\section*{Chloride pressure over an oxide that supplies its own oxygen}

\textbf{Lecturer:} A hot tube with an alumina liner is filled with chlorine and its valves are shut. We want the pressure of AlCl$_3$ vapour at equilibrium. I treat a general oxide first, with a metal M of valence $z$:
\begin{equation}
\mathrm{MO}_{z/2}(s)+\frac z2\,\mathrm{Cl_2}(g)\rightleftharpoons \mathrm{MCl}_z(g)+\frac z4\,\mathrm{O_2}(g).
\label{eq:reaction}
\end{equation}
The premises are these. The gas volume $V$ is fixed and the temperature $T$ is uniform. The gas is ideal and holds Cl$_2$, MCl$_z$, O$_2$ and possibly nitrogen that takes no part. The oxide is pure, some of it remains at equilibrium, and its chemical potential is taken as independent of the gas pressure. All other surfaces are inert.

\textbf{Student:} Which pressures go into the formulas?

\textbf{Lecturer:} Partial pressures divided by the standard pressure $p^\circ$. I write $p$ for the chloride, $q$ for oxygen and $c$ for chlorine, so all three are pure numbers. The chlorine filled in at the start, at temperature $T$, is $c_0$.

\subsection*{Problem 1: How much oxygen comes with the chloride?}

\textbf{Lecturer:} No oxygen is added. Express $q$ and $c$ through $p$.

\textbf{Student:} The oxide holds $z/2$ oxygen atoms per metal atom. Why isn't $q$ equal to $zp/2$?

\textbf{Lecturer:} Because a pressure counts molecules, and each O$_2$ takes two atoms. \emph{Solution.} Let reaction~\eqref{eq:reaction} advance by $\xi$ moles. The gas then holds $\xi$ moles of MCl$_z$ and $z\xi/4$ moles of O$_2$, and it has lost $z\xi/2$ moles of Cl$_2$. At fixed $V$ and $T$ each partial pressure is its own amount times $RT/V$, hence
\begin{equation}
q=\frac z4\,p,\qquad c=c_0-\frac z2\,p .
\label{eq:balance}
\end{equation}

\textbf{Student:} And if I fill up with nitrogen?

\textbf{Lecturer:} Nitrogen raises the total pressure, but it changes neither an amount in reaction~\eqref{eq:reaction} nor the factor $RT/V$. Equation~\eqref{eq:balance} stays as it is. For alumina, $z=3$ and $q=3p/4$.

\subsection*{Problem 2: Which condition fixes the equilibrium?}

\textbf{Lecturer:} Derive the equilibrium condition for the closed tube, and show that it has one solution.

\textbf{Student:} I would minimise the Gibbs energy. Is that allowed here?

\textbf{Lecturer:} Gibbs energy is minimal at fixed temperature and pressure. Here the volume is fixed, so we minimise the Helmholtz energy $A$. \emph{Solution.} A gas species with amount $n_i$ and partial pressure $p_i$ contributes
\begin{equation}
A_i=n_i\left[\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}-RT\right].
\end{equation}
Add the oxide, insert the amounts from Problem 1 and divide by $p^\circ V$. Apart from a constant this gives
\begin{equation}
f(p)=\frac{\Delta G^\circ}{RT}\,p+p(\ln p-1)+q(\ln q-1)+c(\ln c-1),
\end{equation}
where $\Delta G^\circ$ is the standard Gibbs energy of reaction~\eqref{eq:reaction} as written, per mole of MCl$_z$. With $q$ and $c$ from~\eqref{eq:balance}, the derivative is
\begin{equation}
f'(p)=\frac{\Delta G^\circ}{RT}+\ln p+\frac z4\ln q-\frac z2\ln c .
\end{equation}
Setting it to zero yields the law of mass action,
\begin{equation}
K=\frac{p\,q^{z/4}}{c^{z/2}},\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:mass}
\end{equation}

\textbf{Student:} A zero slope could belong to a maximum, and there could be several zeros.

\textbf{Lecturer:} The second derivative settles both points:
\begin{equation}
f''(p)=\frac{1+z/4}{p}+\frac{z^2}{4c}>0 .
\end{equation}
So $f'$ rises steadily. It starts at $-\infty$ for $p\to0$ and ends at $+\infty$ when the chlorine runs out. It crosses zero once, and the crossing is the minimum of $f$.

\subsection*{Problem 3: What is the chloride pressure, and what is its chlorine order?}

\textbf{Lecturer:} Let so little chlorine be converted that $c$ may be replaced by $c_0$. Solve for $p$. Then find the order $n=d\ln p/d\ln c_0$ at fixed temperature. This order describes an equilibrium pressure, not a reaction rate.

\textbf{Student:} Equation~\eqref{eq:mass} carries chlorine to the power $z/2$. Why not read the order off there?

\textbf{Lecturer:} That reading holds $q$ fixed. In our tube $q$ grows in step with $p$. \emph{Solution.} Put $q=zp/4$ into~\eqref{eq:mass}:
\begin{equation}
K\,c_0^{z/2}=p\left(\frac{zp}{4}\right)^{z/4}=\left(\frac z4\right)^{z/4}p^{(4+z)/4}.
\end{equation}
Call the solution $p_*$:
\begin{equation}
p_*=\left[K\left(\frac4z\right)^{z/4}c_0^{z/2}\right]^{4/(4+z)} .
\label{eq:main}
\end{equation}
The exponent of $c_0$ is the order,
\begin{equation}
n=\frac z2\cdot\frac{4}{4+z}=\frac{2z}{4+z}.
\label{eq:order}
\end{equation}
For alumina $n=6/7$, whereas fixed oxygen would give $3/2$.

\textbf{Student:} Can you show me that $6/7$ doesn't contradict the $3/2$ in the law of mass action?

\textbf{Lecturer:} Double the chlorine. The chloride and the oxygen both grow by the factor $2^{6/7}$. The product $p\,q^{3/4}$ therefore grows by $2^{(6/7)(7/4)}=2^{3/2}$, which is the growth of $c_0^{3/2}$. The ratio $K$ is unchanged.

\textbf{Student:} Suppose I write the reaction for a whole Al$_2$O$_3$, with 3 Cl$_2$, 2 AlCl$_3$ and $\frac32$ O$_2$. My constant is then different. Is my pressure different too?

\textbf{Lecturer:} Your constant is $K_2=p^2q^{3/2}/c^3=K^2$. With $q=3p/4$ it gives
\begin{equation}
p_*=\left[K_2\left(\frac43\right)^{3/2}c_0^{3}\right]^{2/7},
\end{equation}
and inserting $K_2=K^2$ returns~\eqref{eq:main} for $z=3$. The pressure is the same, provided that the constant and the exponents belong to the same written reaction.

\subsection*{Problem 4: What does the consumed chlorine change?}

\textbf{Student:} You replaced $c$ by $c_0$. How do I know what that costs?

\textbf{Lecturer:} That is the next problem: enclose the true $p$ between two bounds. \emph{Solution.} Let $x=zp/(2c_0)$ be the converted fraction of the chlorine, so that $c=c_0(1-x)$. The algebra of Problem 3 holds with $c$ in place of $c_0$, hence
\begin{equation}
p=p_*(1-x)^n .
\label{eq:consume}
\end{equation}
Since $x>0$, the true $p$ lies below $p_*$. Then $x$ lies below $x_*=zp_*/(2c_0)$. If $x_*<1$, it follows that
\begin{equation}
p_*(1-x_*)^n<p<p_* .
\label{eq:bounds}
\end{equation}
For $z=3$ we have $n<1$ and therefore $(1-x_*)^n>1-x_*$. The closed form~\eqref{eq:main} is then too high by less than the fraction $x_*$ of itself.

\textbf{Student:} So if I want a small conversion, I fill in less chlorine?

\textbf{Lecturer:} For alumina that works the wrong way. From~\eqref{eq:main},
\begin{equation}
x_*\propto c_0^{\,n-1}=c_0^{(z-4)/(z+4)},
\end{equation}
which is $c_0^{-1/7}$ for $z=3$. Less chlorine gives a larger $x_*$. The true fraction obeys $x(1-x)^{-n}=x_*$, by~\eqref{eq:consume}, and the left side rises with $x$. So $x$ grows together with $x_*$. The amount of chloride falls with the chlorine, but it falls more slowly than the chlorine does.

\subsection*{Problem 5: What happens when oxygen is added?}

\textbf{Student:} When would the order $z/2$ be right, then?

\textbf{Lecturer:} Let oxygen of pressure $b$, again in units of $p^\circ$, be present before the reaction. Keep the conversion of chlorine small, and find the order at fixed $b$ and $T$. \emph{Solution.} Now $q=b+zp/4$, and the logarithm of~\eqref{eq:mass} reads
\begin{equation}
\ln K=\ln p+\frac z4\ln\left(b+\frac{zp}{4}\right)-\frac z2\ln c_0 .
\label{eq:logs}
\end{equation}
Let $\varphi$ be the share of the oxygen that comes from the oxide,
\begin{equation}
\varphi=\frac{zp/4}{b+zp/4}.
\end{equation}
Differentiating~\eqref{eq:logs} with respect to $\ln c_0$ gives $0=n+\frac z4\varphi\,n-\frac z2$, so
\begin{equation}
n=\frac{z/2}{1+z\varphi/4}.
\label{eq:general}
\end{equation}
Without added oxygen $\varphi=1$, and we recover $2z/(4+z)$. When added oxygen dominates, $\varphi\to0$ and $n\to z/2$. Between these limits the order depends on the share $\varphi$.

\textbf{Student:} That tells me the slope. How do I get the pressure itself?

\textbf{Lecturer:} Compare with the tube without added oxygen. Set $p=u\,p_*$ and $r=4b/(zp_*)$. Dividing the two laws of mass action leaves
\begin{equation}
u\,(r+u)^{z/4}=1 .
\label{eq:scaled}
\end{equation}
The left side rises with $u$, and for $r>0$ it exceeds 1 at $u=1$. The root therefore lies below 1: added oxygen lowers the chloride pressure. The share follows as $\varphi=u/(r+u)$.

\subsection*{Problem 6: The alumina liner in chlorine}

\textbf{Lecturer:} The tube is at 1000 K and is filled with chlorine to 1000 Pa, measured at that temperature. The standard pressure is 100000 Pa. For
\begin{equation}
\mathrm{AlO_{3/2}}(s)+\frac32\,\mathrm{Cl_2}(g)\rightleftharpoons\mathrm{AlCl_3}(g)+\frac34\,\mathrm{O_2}(g)
\end{equation}
I assume $\Delta G^\circ=150$ kJ/mol. Find the chloride pressure, check the conversion, and find the effect of halving the chlorine.

\textbf{Student:} With an assumed $\Delta G^\circ$, is the answer a property of alumina?

\textbf{Lecturer:} The pressure belongs to the model. The order $6/7$ doesn't contain $\Delta G^\circ$; it follows from $z=3$ and the premises. \emph{Solution.} First,
\begin{equation}
\ln K=-\frac{\Delta G^\circ}{RT}=-18.0.
\end{equation}
Equation~\eqref{eq:main} with $z=3$ becomes
\begin{equation}
p_*=\left[K\left(\frac43\right)^{3/4}c_0^{3/2}\right]^{4/7},
\qquad p_*p^\circ=0.0728\ \mathrm{Pa}.
\end{equation}
The oxygen pressure is three quarters of this, 0.0546 Pa. The bound on the converted chlorine is $x_*=3p_*/(2c_0)$, or 0.0109 \%. By Problem 4 the closed form is too high by less than that percentage.

With half the chlorine the chloride pressure is 0.0402 Pa. It has fallen to the fraction $2^{-6/7}$, which is 0.552. An order of $3/2$ would have given 0.354.

\textbf{Student:} And if your $\Delta G^\circ$ is too low by 10 kJ/mol?

\textbf{Lecturer:} Then $p_*$ changes by the factor $\exp[-4\,\delta/(7RT)]$, where $\delta$ is the shift. Here the factor is 0.503. The exponent $4/7$ weakens the effect, because less chloride also means less oxygen to hold it back.

\textbf{Student:} How much oxide does one filling take off the liner?

\textbf{Lecturer:} Each AlCl$_3$ molecule in the gas accounts for one unit AlO$_{3/2}$. With the atomic masses $m_\mathrm{Al}=26.98$ amu and $m_\mathrm{O}=16.00$ amu, the mass is
\begin{equation}
m=\frac{p_*p^\circ V}{k_\mathrm{B}T}\left(m_\mathrm{Al}+\frac32 m_\mathrm{O}\right).
\end{equation}
For a gas volume of 0.05 m$^3$ this is 0.0223 mg per filling at equilibrium.

\textbf{Student:} Now let some oxygen be in the tube before the chlorine reacts, say 0.1 Pa or 10 Pa at the tube temperature. Does the order stay at $6/7$?

\textbf{Lecturer:} No. Solve~\eqref{eq:scaled} with $z=3$ for each case, then use~\eqref{eq:general}:

\begin{center}
\begin{tabular}{cccc}
\hline
Added O$_2$ (Pa) & AlCl$_3$ (Pa) & O$_2$ from the oxide (\%) & Order $n$\\
\hline
0 & 0.0728 & 100 & 0.857\\
0.1 & 0.0383 & 22.3 & 1.29\\
10 & 0.00146 & 0.0110 & 1.50\\
\hline
\end{tabular}
\end{center}

Added oxygen lowers the chloride pressure and moves the order from $6/7$ towards $3/2$. The smaller conversion of chlorine in the last two rows keeps the premise $c\approx c_0$ intact.

The plot below shows the order $n$ against the pressure of added oxygen, with the tube at 1000 K, the chlorine at 1000 Pa and $\Delta G^\circ=150$ kJ/mol. The order starts close to $6/7$ and climbs smoothly towards $3/2$. The vertical line marks 0.0546 Pa, the oxygen pressure that the oxide produces when none is added; around it the order passes from one limit to the other.

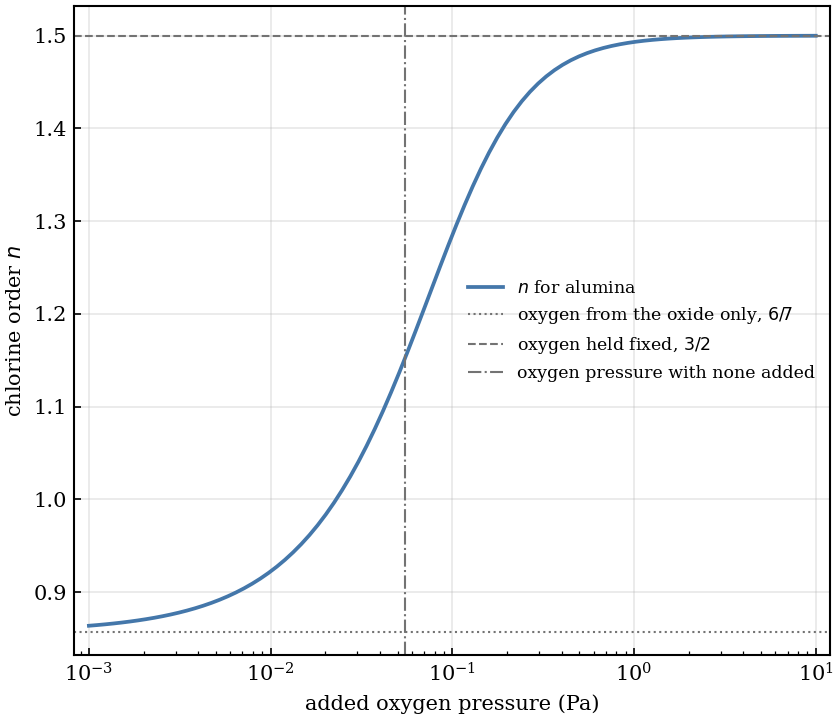

\textbf{Student:} So before I choose an exponent, I have to ask where the oxygen comes from.

\textbf{Lecturer:} Yes. If all of it comes from the oxide, the chloride pressure follows~\eqref{eq:main} and its chlorine order is $2z/(4+z)$. If added oxygen holds $q$ fixed, the order is $z/2$.